# Borrmann transmission in the symmetric Laue case

## Setting, conventions and result

A plane X-ray wave of vacuum wavelength $\lambda$ and wave number $k=2\pi/\lambda$ enters a parallel-sided zinc-blende wafer of thickness $t$ through its (001) surface. The $z$ axis is the inward surface normal and the $x$ axis points along [110]. The 220 planes are therefore perpendicular to the surface, and their reciprocal vector is $\mathbf h=h\hat{\mathbf x}$ with $h=2\pi/d$ and $d=a/\sqrt8$, where $a$ is the cubic lattice constant. This is the symmetric Laue geometry: both the forward beam and the diffracted beam leave through the back surface.

Fields vary in time as $e^{-i\omega t'}$, with $t'$ the time. The crystal is nonmagnetic and has a local scalar susceptibility

$$\chi(\mathbf r)=\chi'(\mathbf r)+i\chi''(\mathbf r)=\sum_{\mathbf g}\chi_{\mathbf g}\,e^{i\mathbf g\cdot\mathbf r},\qquad \chi''(\mathbf r)\ge 0 ,$$

so that a positive $\chi''$ absorbs. The moduli of all $\chi_{\mathbf g}$ are small compared with 1.

The origin lies on an atom. One kind of atom occupies the face-centred cubic points, and the other kind occupies the same points shifted by $a(1,1,1)/4$. The sum of the first two cubic coordinates of every atom is a multiple of $a/2$. Division by $\sqrt2$ gives the coordinate $x$, a multiple of $a/\sqrt8=d$, so all atoms lie on the planes $x=nd$ with integer $n$.

The plane $x=0$ is a mirror plane of the zinc-blende structure. Hence $\chi(-x,y,z)=\chi(x,y,z)$, and

$$\chi_h=\chi_{-h}=\chi_h'+i\chi_h'',\qquad \chi_h''=\langle\chi''\cos hx\rangle ,$$

where $\chi_h'$ and $\chi_h''$ are real and the brackets denote the average over a lattice cell. Because $\chi''\ge0$ and $|\cos hx|\le1$, the ratio

$$\varepsilon=\left|\frac{\chi_h''}{\chi_0''}\right|$$

obeys $0\le\varepsilon\le1$. The sign $\chi_h''>0$ is taken below, which means that absorption is concentrated near the atomic planes. A negative $\chi_h''$ exchanges the labels of the two modes.

The wave meets the planes at the Bragg angle $\theta_B$, defined by $2k\sin\theta_B=h$, and $\theta_B<\pi/4$. The polarisation factor is $C=1$ when the electric field is normal to the plane of incidence ($\sigma$) and $C=\cos2\theta_B$ when it lies in that plane ($\pi$). The linear absorption coefficient $\mu_0$ describes the intensity of a single wave along its own path.

**Result.** The field in the crystal consists of two standing-wave modes. To leading order in $\chi$, their intensities decay with depth as $e^{-\mu_\pm z}$, where

$$\boxed{\;\mu_\pm=\frac{\mu_0\,(1\pm C\varepsilon)}{\cos\theta_B}\;}$$

When the mode with $\mu_+$ has died out relative to the other, the forward and the diffracted beam each carry the fraction

$$T=\tfrac14\,e^{-\mu_-t}$$

of the incident intensity.

## First derivation: wave vectors from Maxwell's equations

**Wave equation.** Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k^2\mathbf D/\epsilon_{\rm vac}$ and $\nabla\cdot\mathbf D=0$. To first order in $\chi$, the relation $\mathbf D=\epsilon_{\rm vac}(1+\chi)\mathbf E$ becomes $\epsilon_{\rm vac}\mathbf E=(1-\chi)\mathbf D$. Substitution yields

$$\nabla^2\mathbf D+k^2\mathbf D+\nabla\times\nabla\times(\chi\mathbf D)=0 .$$

**Two waves.** The incident wave vector is $(-k\sin\theta_B,0,k\cos\theta_B)=(-h/2,0,k\cos\theta_B)$. Continuity along the surface preserves the component $-h/2$. The two retained waves therefore have wave vectors

$$\mathbf K_0=(-h/2,\,0,\,q),\qquad \mathbf K_h=\mathbf K_0+\mathbf h=(h/2,\,0,\,q),$$

and the field is

$$\mathbf D=D_0\mathbf e_0e^{i\mathbf K_0\cdot\mathbf r}+D_h\mathbf e_he^{i\mathbf K_h\cdot\mathbf r}.$$

For $\sigma$ polarisation both unit vectors are $\hat{\mathbf y}$. For $\pi$ polarisation they are, to leading order,

$$\mathbf e_0=(\cos\theta_B,0,\sin\theta_B),\qquad \mathbf e_h=(\cos\theta_B,0,-\sin\theta_B).$$

In both cases $\mathbf e_0\cdot\mathbf e_h=C$. A scalar $\chi$ does not couple $\sigma$ to $\pi$, since $\hat{\mathbf y}$ is perpendicular to both $\pi$ vectors.

**Coupled equations.** The two wave vectors have the same square, $K^2=h^2/4+q^2$. For a constant vector $\mathbf V$,

$$\nabla\times\nabla\times(\mathbf Ve^{i\mathbf K\cdot\mathbf r})=K^2\mathbf V_\perp e^{i\mathbf K\cdot\mathbf r},$$

where $\mathbf V_\perp$ is the part of $\mathbf V$ perpendicular to $\mathbf K$. Collecting the terms with $e^{i\mathbf K_0\cdot\mathbf r}$ and projecting on $\mathbf e_0$ gives

$$(k^2-K^2)D_0+K^2(\chi_0D_0+C\chi_{-h}D_h)=0 .$$

This equation and its partner for $D_h$ show that $K^2-k^2$ is of first order in $\chi$. In the terms that already contain $\chi$, $K^2$ may thus be replaced by $k^2$. With $\kappa=q/k$ and $h/2=k\sin\theta_B$, one has $K^2/k^2-1=\kappa^2-\cos^2\theta_B$, and the pair of equations becomes

$$(\kappa^2-\cos^2\theta_B-\chi_0)D_0=C\chi_hD_h,$$

$$(\kappa^2-\cos^2\theta_B-\chi_0)D_h=C\chi_hD_0 .$$

**Modes.** The sum and the difference of these equations give two solutions:

$$D_h=\pm D_0,\qquad \kappa_\pm^2=\cos^2\theta_B+\chi_0\pm C\chi_h .$$

The roots with positive real part describe waves that travel into the crystal.

**Attenuation.** Write $\kappa_\pm=\kappa_\pm'+i\kappa_\pm''$. The imaginary part of the dispersion relation is

$$2\kappa_\pm'\kappa_\pm''=\chi_0''\pm C\chi_h'' .$$

The intensity decays as $e^{-2k\kappa_\pm''z}$. Hence

$$\mu_\pm=2k\kappa_\pm''=\frac{k(\chi_0''\pm C\chi_h'')}{\kappa_\pm'} .$$

The real part $\kappa_\pm'$ differs from $\cos\theta_B$ by a term of first order in $\chi$, so the leading order has $\cos\theta_B$ in the denominator.

A single wave in the averaged crystal obeys $K^2=k^2(1+\chi_0)$. Its intensity decays along its path with $2\,{\rm Im}\,K=k\chi_0''$ to leading order, which identifies $\mu_0=k\chi_0''$. Inserting this and $\chi_h''=\varepsilon\chi_0''$ gives

$$\mu_\pm=\frac{\mu_0(1\pm C\varepsilon)}{\cos\theta_B}.$$

**Transmitted beams.** Inside and outside the crystal the normal wave numbers differ by first order in $\chi$, so surface reflection does not enter the leading-order amplitudes. For unit incident amplitude, the entrance conditions are

$$D_0^{(+)}+D_0^{(-)}=1,\qquad D_h^{(+)}+D_h^{(-)}=D_0^{(+)}-D_0^{(-)}=0 .$$

Both forward amplitudes are therefore $1/2$, and the diffracted amplitudes are $\pm1/2$. At the exit surface the amplitudes are

$$\tfrac12\left(e^{ik\kappa_+t}+e^{ik\kappa_-t}\right)\quad\text{and}\quad \tfrac12\left(e^{ik\kappa_+t}-e^{ik\kappa_-t}\right).$$

To leading order, $k(\kappa_+'-\kappa_-')=kC\chi_h'/\cos\theta_B$. Define

$$r=e^{-(\mu_+-\mu_-)t/2}=e^{-C\varepsilon\mu_0t/\cos\theta_B},\qquad \Phi=\frac{kC\chi_h't}{\cos\theta_B}.$$

The squared moduli are then

$$I_0=\tfrac14e^{-\mu_-t}\left(1+2r\cos\Phi+r^2\right),\qquad I_h=\tfrac14e^{-\mu_-t}\left(1-2r\cos\Phi+r^2\right).$$

Both differ from $\tfrac14e^{-\mu_-t}$ by a relative amount of at most $2r+r^2$. The limit $r\to0$ gives the stated $T$.

## Second derivation: mirror symmetry and energy balance

This derivation uses neither a dispersion relation nor a complex wave vector. Symmetry fixes the shape of each mode, and Poynting's theorem then gives its loss.

**Mode shapes.** The mirror operation $x\to-x$ leaves the crystal and both its surfaces unchanged. It turns the wave travelling towards $-x$ into the wave travelling towards $+x$, apart from a sign common to both conversions: plus for $\sigma$ and minus for $\pi$ with the unit vectors given above. Fields that are even or odd under the mirror therefore contain the two waves with equal modulus:

$$\mathbf E_\pm=A_\pm(z)\left[\mathbf e_0e^{-ihx/2}\pm\mathbf e_he^{ihx/2}\right]e^{ikz\cos\theta_B}.$$

An even field stays even at all depths, and an odd field stays odd. Within the space of two forward waves, each symmetry class contains one field shape, so propagation can change the envelope $A_\pm$ but not the bracket.

**Intensity pattern.** Since $\mathbf e_0\cdot\mathbf e_h=C$, the squared field is

$$|\mathbf E_\pm|^2=2|A_\pm|^2\left(1\pm C\cos hx\right).$$

At the atomic planes $\cos hx=1$. The lower sign has its intensity minimum there, and for $\sigma$ polarisation this minimum is zero.

**Energy flux.** To leading order, each plane wave has $\mathbf H=\epsilon_{\rm vac}c\,\hat{\mathbf K}\times\mathbf E$, with $\hat{\mathbf K}$ its unit direction vector. The $z$ component of the flux of a single wave with amplitude $A_\pm$ is $\tfrac12\epsilon_{\rm vac}c\,|A_\pm|^2\cos\theta_B$. Cross terms between the two waves vary as $e^{\pm ihx}$ and vanish in the lateral average. The mode thus carries

$$\langle S_z\rangle=\epsilon_{\rm vac}c\,|A_\pm|^2\cos\theta_B .$$

**Energy loss.** For the time factor $e^{-i\omega t'}$, Poynting's theorem reads

$$\nabla\cdot\mathbf S=-\tfrac12\omega\epsilon_{\rm vac}\chi''|\mathbf E|^2 .$$

The lateral average removes the derivatives along $x$ and $y$, because the averaged quantities are periodic in these directions. The envelope is taken as constant over one lattice period in depth. Then

$$\frac{d\langle S_z\rangle}{dz}=-\omega\epsilon_{\rm vac}|A_\pm|^2\left\langle\chi''(1\pm C\cos hx)\right\rangle=-\omega\epsilon_{\rm vac}|A_\pm|^2(\chi_0''\pm C\chi_h'') .$$

Division by the flux gives the decay coefficient:

$$\mu_\pm=-\frac{1}{\langle S_z\rangle}\frac{d\langle S_z\rangle}{dz}=\frac{\omega}{c}\,\frac{\chi_0''\pm C\chi_h''}{\cos\theta_B}.$$

The same balance for a single wave along its own direction has the loss $\tfrac12\omega\epsilon_{\rm vac}\chi_0''|A|^2$ and the flux $\tfrac12\epsilon_{\rm vac}c|A|^2$. It gives $\mu_0=\omega\chi_0''/c$. Therefore

$$\mu_\pm=\frac{\mu_0(1\pm C\varepsilon)}{\cos\theta_B}.$$

**Division of the incident energy.** At the entrance surface, the incident field is half the sum of the two mirror-symmetric fields:

$$\mathbf e_0e^{-ihx/2}=\tfrac12\left[\mathbf e_0e^{-ihx/2}+\mathbf e_he^{ihx/2}\right]+\tfrac12\left[\mathbf e_0e^{-ihx/2}-\mathbf e_he^{ihx/2}\right].$$

Each part has $|A_\pm(0)|=1/2$ and the flux $\tfrac14\epsilon_{\rm vac}c\cos\theta_B$, which is half the incident flux. The flux and the absorption that mix an even with an odd field are odd functions of $x$ and average to zero. The energies of the modes therefore add, and the total transmitted fraction is

$$I_0+I_h=\tfrac12\left(e^{-\mu_+t}+e^{-\mu_-t}\right).$$

This agrees with the sum of the intensities from the first derivation. Behind the wafer, each mode separates into two beams of equal flux. When the mode with $\mu_+$ has died out, each beam carries $T=\tfrac14e^{-\mu_-t}$.

## What each route assumes

Both routes assume the following:

- The crystal is perfect, and its susceptibility is local, scalar and small.
- The incident wave is plane and satisfies $2k\sin\theta_B=h$.
- Two waves suffice, and reflection at the surfaces is dropped.
- The geometry is symmetric Laue, and $\chi_h=\chi_{-h}$.

**The first route** assumes in addition that Maxwell's equations may be expanded to first order in $\chi$. It takes mirror symmetry into account through the equality of the two coupling coefficients. Without that equality, multiplication of the coupled equations gives

$$\kappa_\pm^2=\cos^2\theta_B+\chi_0\pm C\sqrt{\chi_h\chi_{-h}},$$

and the attenuation follows from the imaginary part of this expression. The route retains the phases of the modes and so yields $I_0$ and $I_h$ separately at any thickness.

**The second route** assumes that mirror symmetry holds for the crystal and its surfaces, since this fixes the equal amplitudes. It also assumes that the flux changes little over one lattice period, $\mu_+a\ll1$. It needs no value of $\chi_h'$. Its energy balance yields the attenuation and the sum $I_0+I_h$, but it does not contain the phase $\Phi$ that divides this sum between the beams at finite $r$.

## Condition for survival

A large $\mu_0t$ does not by itself make a mode survive. Two separate conditions follow from the result:

$$\frac{C\varepsilon\,\mu_0t}{\cos\theta_B}\gg1,\qquad \frac{(1-C\varepsilon)\,\mu_0t}{\cos\theta_B}\lesssim1 .$$

The first makes $r$ small and leaves a single mode. The second limits the attenuation of that mode to a factor of about $e$. They are compatible when $1-C\varepsilon\ll1$.

A single wave at the same angle of incidence, without a diffracted partner, would transmit $e^{-\mu_0t/\cos\theta_B}$. The share $T$ of the weakly absorbed mode in the forward beam exceeds this value when

$$\frac{\mu_0t}{\cos\theta_B}>\frac{\ln4}{C\varepsilon}.$$

The polarisations differ through $1-\varepsilon\cos2\theta_B=(1-\varepsilon)+2\varepsilon\sin^2\theta_B$. Thus

$$\frac{T_\pi}{T_\sigma}=\exp\left(-\frac{2\varepsilon\mu_0t\sin^2\theta_B}{\cos\theta_B}\right),$$

and, when $r\ll1$ for both polarisations, each beam from an unpolarised incident beam emerges with the degree of polarisation

$$P=\frac{T_\sigma-T_\pi}{T_\sigma+T_\pi}=\tanh\left(\frac{\varepsilon\mu_0t\sin^2\theta_B}{\cos\theta_B}\right).$$

## A model wafer

The numbers below belong to a model zinc-blende semiconductor. Its assumed parameters are a lattice constant of 0.56 nm, a wavelength of 0.07 nm and an absorption coefficient $\mu_0$ of 300 cm⁻¹. The given thickness is 0.5 mm. The real parts of the susceptibility, which enter $\kappa_\pm'$ and $\Phi$, are assumed to be $\chi_0'=$ −6 × 10⁻⁶ and $\chi_h'=$ −4 × 10⁻⁶.

The absorption of the model is spread about each atomic plane with a Gaussian profile of assumed standard deviation $u=$ 0.01 nm. After averaging over $y$ and $z$,

$$\overline{\chi''}(x)=\chi_0''\,d\sum_n\frac{1}{\sqrt{2\pi}\,u}\,e^{-(x-nd)^2/2u^2}.$$

The average of this profile times $\cos hx$ over one period unfolds into a single Gaussian integral over all $x$:

$$\varepsilon=\int_{-\infty}^{\infty}\frac{e^{-x^2/2u^2}}{\sqrt{2\pi}\,u}\cos hx\,dx=e^{-h^2u^2/2}.$$

This gives $\varepsilon=$ 0.9509. The Bragg angle is 10.2 degrees, and $\mu_0t/\cos\theta_B=$ 15.2.

| Quantity | $\sigma$ | $\pi$ |
|---|---|---|
| $C$ | 1 | 0.938 |
| $\mu_-$ in cm⁻¹ | 15.0 | 33.1 |
| $\mu_+$ in cm⁻¹ | 595 | 577 |
| Decay depth $1/\mu_-$ in mm | 0.668 | 0.302 |
| Exponent $\mu_-t$ | 0.748 | 1.65 |
| $T$ in each beam | 0.118 | 0.0478 |
| Bound $2r+r^2$ | 1.0 × 10⁻⁶ | 2.5 × 10⁻⁶ |

The exponent of the weakly absorbed mode is below 1 for $\sigma$ and above 1 for $\pi$. A single wave without a diffracted partner would transmit 2.41 × 10⁻⁷, so the $\sigma$ forward beam at the Bragg condition is stronger by a factor of 4.92 × 10⁵. The degree of polarisation of either beam is 0.424.

The single wave without a diffracted partner outweighs the share $T$ of the weakly absorbed mode only in thin wafers: it falls below $T$ at a thickness of 0.048 mm for $\sigma$ and 0.051 mm for $\pi$ polarisation. The plot shows the three fractions against $t$ on a logarithmic scale, with $\mu_0=$ 300 cm⁻¹, $\varepsilon=$ 0.951 and the Bragg angle of the model held fixed. Beyond the crossings the single wave drops far more steeply than either share, and the $\pi$ share falls faster than the $\sigma$ share.

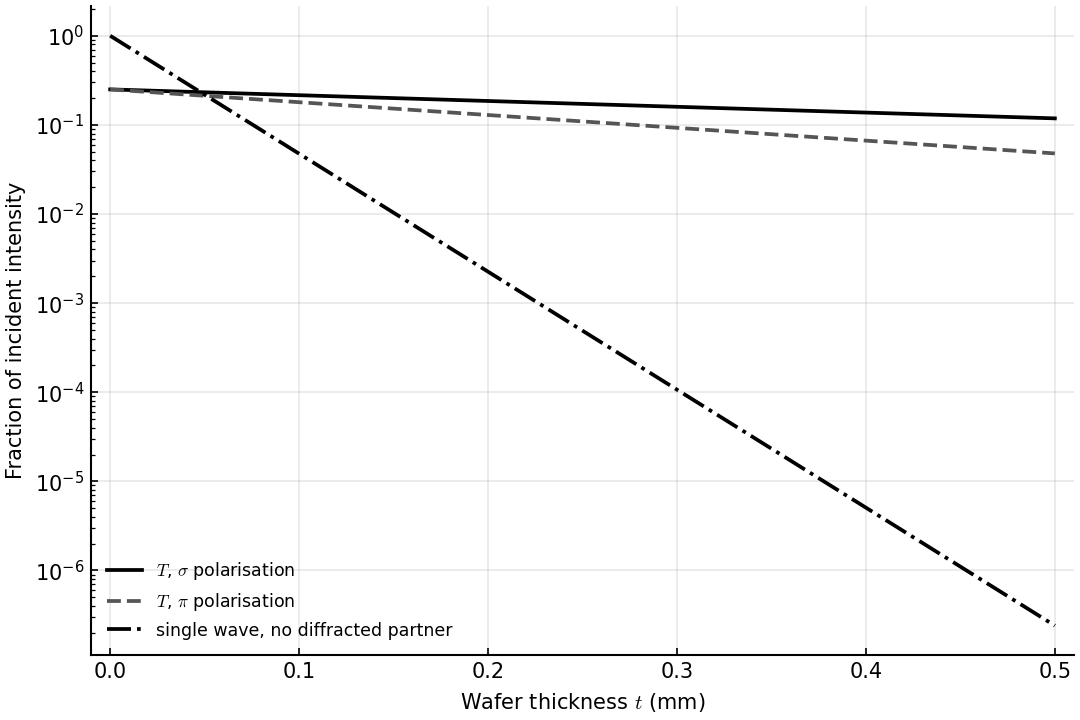

The premise of the second derivation can be checked with the same parameters: for $\sigma$ polarisation, $\mu_+a=$ 3.3 × 10⁻⁵.